QUESTION

A fast ion (atomic number Z₁, mass M₁, kinetic energy E) enters a solid of free target atoms at rest (Z₂, M₂, number density N). Ion and atom repel each other with a potential V(r) proportional to r^(−1/m). Derive the power-law cross section for an energy transfer T, the nuclear stopping cross section S_n(E) and the range R(E). Evaluate them for arsenic of 40 keV in a model silicon target with m = 1/2.

PREMISES AND CONVENTIONS

P1. Collisions are classical, non-relativistic, elastic and binary. The target atoms are placed at random, so that impact parameters b are uniformly distributed over the area normal to the path.

P2. With s = 1/m, the potential is V(r) = A r^(−s), where
A = (k/s) Z₁Z₂e² a^(s−1).
Here a is a screening length and k a positive number. The symbol e² stands for q²/(4πε₀), with q the elementary charge.

P3. The cross section is derived to lowest order in V, that is, for small deflections. The resulting power law is then adopted for all transfers 0 < T ≤ T_max. Part (g) tests this extension for m = 1/2.

P4. The ion loses energy through these elastic collisions alone, continuously and at the mean rate, until E = 0. R is the length of path travelled, not the depth below the surface.

P5. For the cross section 0 < m ≤ 1; for stopping and range 0 < m < 1.

SOLUTION

(a) Largest energy transfer

Let v be the ion's speed, so E = M₁v²/2. The centre of mass moves with speed V_c = M₁v/(M₁ + M₂). In the centre-of-mass frame the target atom approaches with speed V_c. An elastic collision keeps this speed and turns the velocity by the scattering angle θ. The velocity therefore changes by 2V_c sin(θ/2) in magnitude. Since the atom was at rest in the laboratory, this change is its final laboratory speed. Hence

T = (M₂/2) · 4V_c² sin²(θ/2) = γE sin²(θ/2), with γ = 4M₁M₂/(M₁ + M₂)².

The maximum, at θ = π, is T_max = γE.

(b) Energy transfer at impact parameter b

To lowest order in V, the force is evaluated along the undisturbed motion: the ion passes on a straight line at constant speed v while the atom stays in place. The separation at time t is r = √(b² + v²t²).

The repulsive force has magnitude −dV/dr = sA r^(−s−1). Its component along the path is odd in t and integrates to zero. Its transverse component carries the factor b/r. The momentum given to the atom is therefore

Δp = sAb ∫ dt (b² + v²t²)^(−(s+2)/2), t from −∞ to ∞.

Substitute t = (b/v) tan φ. Then dt = (b/v) dφ/cos²φ and b² + v²t² = b²/cos²φ, which gives

Δp = sA G_s/(v b^s),

G_s = ∫ cos^s φ dφ from −π/2 to π/2 = √π Γ((s+1)/2)/Γ(s/2 + 1).

Two values used below are G₁ = 2 and G₂ = π/2.

The atom's kinetic energy is T = (Δp)²/(2M₂). Inserting v² = 2E/M₁ gives

T = K/(E b^(2s)), with K = (M₁/M₂)(sA G_s/2)².

(c) Differential cross section

Solve the last result for b², using 1/s = m:

b² = [K/(ET)]^m.

Transfers between T and T + dT come from a ring of area π|d(b²)|. As b² decreases with T, the modulus reverses the sign of the derivative:

dσ = πm K^m E^(−m) T^(−1−m) dT.

This has the form

dσ = C_m E^(−m) T^(−1−m) dT, with C_m = πm K^m.

(d) The constant C_m

From P2, sA = k Z₁Z₂e² a^(s−1). Therefore

K^m = (M₁/M₂)^m (kG_s/2)^(2m) (Z₁Z₂e²)^(2m) a^(2m(s−1)).

Because ms = 1, the exponent of a equals 2 − 2m. The last two factors combine to a² (Z₁Z₂e²/a)^(2m). Moving a factor 2^(2m) into the final bracket turns kG_s/2 into kG_s/4. The result is

C_m = (π/2) λ_m a² (M₁/M₂)^m (2Z₁Z₂e²/a)^(2m),

λ_m = 2m (kG_s/4)^(2m), s = 1/m.

C_m has the dimension area × energy^(2m), as the form of dσ requires.

Check at m = 1. Setting k = 1 gives the Coulomb potential Z₁Z₂e²/r, and λ₁ = 2(2/4)² = 1/2. The length a cancels, leaving

dσ = π (M₁/M₂)(Z₁Z₂e²)² dT/(E T²).

Compare this with Coulomb scattering at any angle, for which b = (d/2) cot(θ/2). Here d = Z₁Z₂e²/E_c, and E_c = E M₂/(M₁ + M₂) is the energy of relative motion. With part (a),

b² = (d²/4)(γE/T − 1), so dσ = π d²γE dT/(4T²).

Since d²γE/4 = (M₁/M₂)(Z₁Z₂e²)²/E, the two cross sections agree for every T up to γE. For m = 1 the extension in P3 thus introduces no error.

(e) Nuclear stopping cross section

On a path element dx the ion meets N dσ dx collisions with transfer T, each costing it the energy T. The mean loss is

−dE/dx = N S_n(E), with S_n = ∫ T dσ, T from 0 to γE.

Insert the power law:

S_n = C_m E^(−m) ∫ T^(−m) dT = C_m E^(−m) (γE)^(1−m)/(1−m).

The integral converges at T = 0 because m < 1. Collecting powers of E gives

S_n(E) = C_m γ^(1−m) E^(1−2m)/(1−m).

The exponent 1 − 2m is positive for m < 1/2, zero for m = 1/2 and negative for m > 1/2. For m = 1/2 the ion therefore loses energy at a constant rate:

S_n = 2C_m √γ.

(f) Range

By P4 the path length is found by integrating dx = −dE/(N S_n) from the initial energy down to zero:

R(E) = ∫ dE′/(N S_n(E′)), E′ from 0 to E

= [(1−m) γ^(m−1)/(N C_m)] ∫ E′^(2m−1) dE′.

The integral equals E^(2m)/(2m) and converges at zero energy because m > 0. Hence

R(E) = (1−m) γ^(m−1) E^(2m)/(2m N C_m).

Differentiating R with respect to E returns 1/(N S_n), which confirms the powers and the factor 2m. For m = 1/2,

R = E/(2N C_m √γ),

so doubling the energy doubles the range.

(g) Test of the extension to large transfers for m = 1/2

For V = A/r² the classical scattering problem can be solved at every angle. In the relative motion, energy conservation gives the radial velocity

(dr/dt)² = v² [1 − (b² + κ)/r²], with κ = A/E_c.

The centrifugal term supplies b² and the potential supplies κ. Put B = √(b² + κ), the distance of closest approach. Angular momentum conservation gives an angular velocity vb/r². The angle swept during the whole encounter is

2b ∫ dr/[r² √(1 − B²/r²)], r from B to ∞.

With x = B/r this becomes (2b/B) ∫ dx/√(1 − x²) from 0 to 1, which equals πb/B. The scattering angle is the difference from π:

θ = πw, with w = 1 − b/B.

For b² much greater than κ, w tends to κ/(2b²), and part (a) gives T → γE π²κ²/(16b⁴). Since γEκ² = 4(M₁/M₂)A²/E, this is the small-deflection result of part (b) for s = 2.

Now find the stopping cross section without the small-deflection step. From b/B = 1 − w,

b² = κ [1/(w(2−w)) − 1],

|d(b²)| = κ · 2(1−w) dw/[w²(2−w)²].

All impact parameters correspond to 0 < w ≤ 1. Therefore

S_cl = ∫ T π|d(b²)| = πγEκJ,

J = ∫ 2(1−w) sin²(πw/2)/[w²(2−w)²] dw, w from 0 to 1.

Integrate by parts, using that −2(1−w)/[w²(2−w)²] is the derivative of 1/[w(2−w)]. The boundary term is −1, since sin²(πw/2)/[w(2−w)] is 1 at w = 1 and tends to 0 at w = 0. Thus

J = −1 + (π/2) ∫ sin(πw)/[w(2−w)] dw.

Split the fraction as 1/[w(2−w)] = (1/2)[1/w + 1/(2−w)]. The first part integrates to Si(π), where Si(z) = ∫ (sin x/x) dx from 0 to z. In the second part, replacing 2 − w by a new variable gives Si(π) − Si(2π). Hence

J = −1 + (π/4)[2Si(π) − Si(2π)].

The power law gives, from (d) and (e) with K^(1/2) = (π/2)A√(M₁/M₂),

S_n = π√K √γ = π²A M₁/(M₁ + M₂).

The classical result is S_cl = 4πJ A M₁/(M₁ + M₂), because γE/E_c = 4M₁/(M₁ + M₂). Their ratio is

S_cl/S_n = 4J/π = 2Si(π) − Si(2π) − 4/π = 1.012.

The ratio contains neither masses nor energy. For the inverse-square potential, the extended power law therefore gives a stopping cross section that is too small by the same factor at every energy, and a range that is too long by that factor.

The transfer T, as a fraction of its maximum γE, is varied in the plot, which shows the classical dσ/dT for the inverse-square potential divided by the power law at fixed m = 1/2. The ratio is close to 1 for small transfers and rises to about 1.032 near T = γE, so the extended power law is slightly too small even for nearly head-on collisions. The horizontal line marks S_cl/S_n, the mean of this ratio weighted by each transfer's contribution to the power-law stopping.

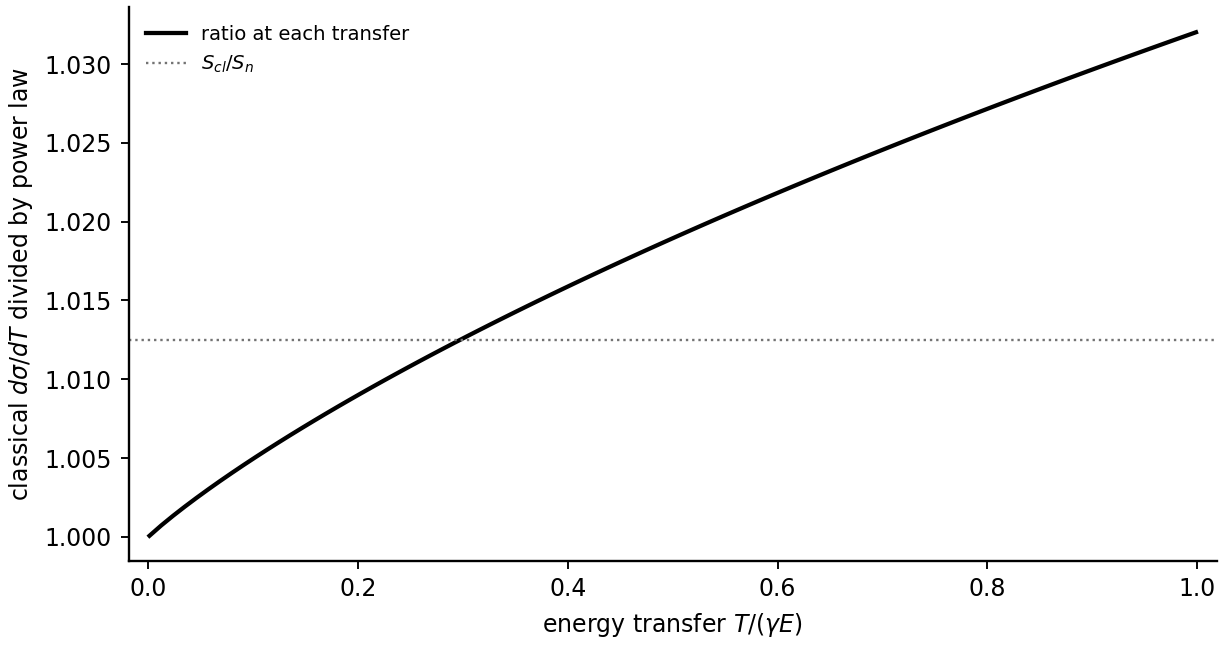

(h) Numerical illustration: arsenic of 40 keV in model silicon, m = 1/2

Given: Z₁ = 33, M₁ = 74.9 amu; Z₂ = 14, M₂ = 28.1 amu.

Assumed for the model target: N = 5 × 10²² cm⁻³ and k = 0.83. The screening length is also assumed, in the form

a = (1/2)(3π/4)^(2/3) a₀/√(Z₁^(2/3) + Z₂^(2/3)),

where a₀ is the Bohr radius.

Step 1. The screening length is a = 0.0117 nm.

Step 2. With G₂ = π/2, λ_m = πk/8 = 0.326.

Step 3. The mass factor is γ = 0.794, so the largest transfer is γE = 31.7 keV.

Step 4. For m = 1/2 the constant of part (d) reduces to C_m = πλ_m a Z₁Z₂e² √(M₁/M₂) = 13.0 eV nm².

Step 5. The stopping cross section is S_n = 2C_m√γ = 23.1 eV nm². The energy loss per path length is N S_n = 1.16 keV/nm.

Step 6. The range is

R = E/(N S_n) = 34.6 nm.

Using S_cl from part (g) in place of S_n gives 34.1 nm for the same potential. Both lengths are total path lengths for the assumed N, k and a. The first rests on P1 to P4; the second replaces the power law of P3 by the classical scattering of part (g).